# Choosing a kagome cluster with seven free loops

I want a small periodic cluster for testing a Monte Carlo move that rotates whole loops of spins at no energy cost. It should hold at least seven loops that turn independently, with as few spins as possible.

The model is the classical nearest-neighbour Heisenberg antiferromagnet on kagome, with $\ell\times\ell$ cells and $3\ell^2$ spins. I start from a coplanar ground state, where every triangle holds three directions $\mathbf A,\mathbf B,\mathbf C$ at 120°. The $A$ and $B$ spins form closed loops. Turning one loop about $\mathbf C$ leaves $\mathbf A+\mathbf B=-\mathbf C$ intact in every triangle it touches, so the energy stays put at any angle.

The counts for two such states are in.

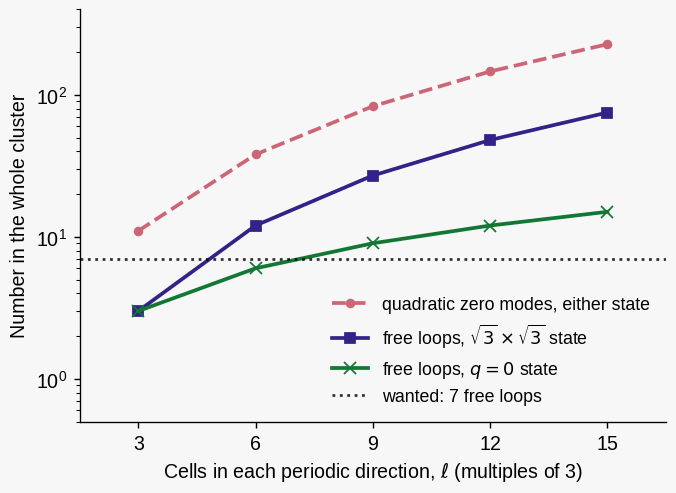

The blue square and the green cross sit on top of each other at the left end, then separate steadily. Why should two different spin patterns agree on one cluster only?

Idea: both states have the same stock of spins to spend, and only the loop length differs. The $A$ and $B$ spins number $\tfrac23\cdot 3\ell^2=2\ell^2$, each in exactly one loop. In the $\sqrt3\times\sqrt3$ state a loop is a hexagon, always 6 spins. In the $q=0$ state it is a straight line around the cluster, $2\ell$ spins long. So

$$n_{\rm hex}=\frac{2\ell^2}{6}=\frac{\ell^2}{3},\qquad n_{\rm line}=\frac{2\ell^2}{2\ell}=\ell .$$

At $\ell=3$ a line also has 6 spins, hence the shared point. At $\ell=15$ a line has 30, so blue should stand above green by a factor of 5, or 0.7 of a decade. Checked against the axis at the right end: it does.

Now the choice. The first blue square above the dotted line belongs to a cluster of 108 spins. The first green cross above it needs 243. The $q=0$ pattern repeats in every cell, though, so it isn't tied to multiples of 3, and $\ell=7$ would give it exactly seven lines. That still takes $3\cdot 7^2=147$ spins. Hexagons win.

The salmon curve would have led me to a smaller cluster: it clears the dotted line already at its first point, where both loop counts fall short. It counts motions that cost nothing at quadratic order. In the $\sqrt3\times\sqrt3$ state, turning two hexagons that share a spin, one from an $AB$ loop and one from a $BC$ loop, is free for each alone but costs energy at fourth order when combined. The curve is also the same for both states, so a harmonic spectrum's zero-mode count couldn't have chosen between them.

**Decision:** start in $\sqrt3\times\sqrt3$, and take $\ell$ from the first blue square above the line. The spare loops come free with the step of 3 in $\ell$.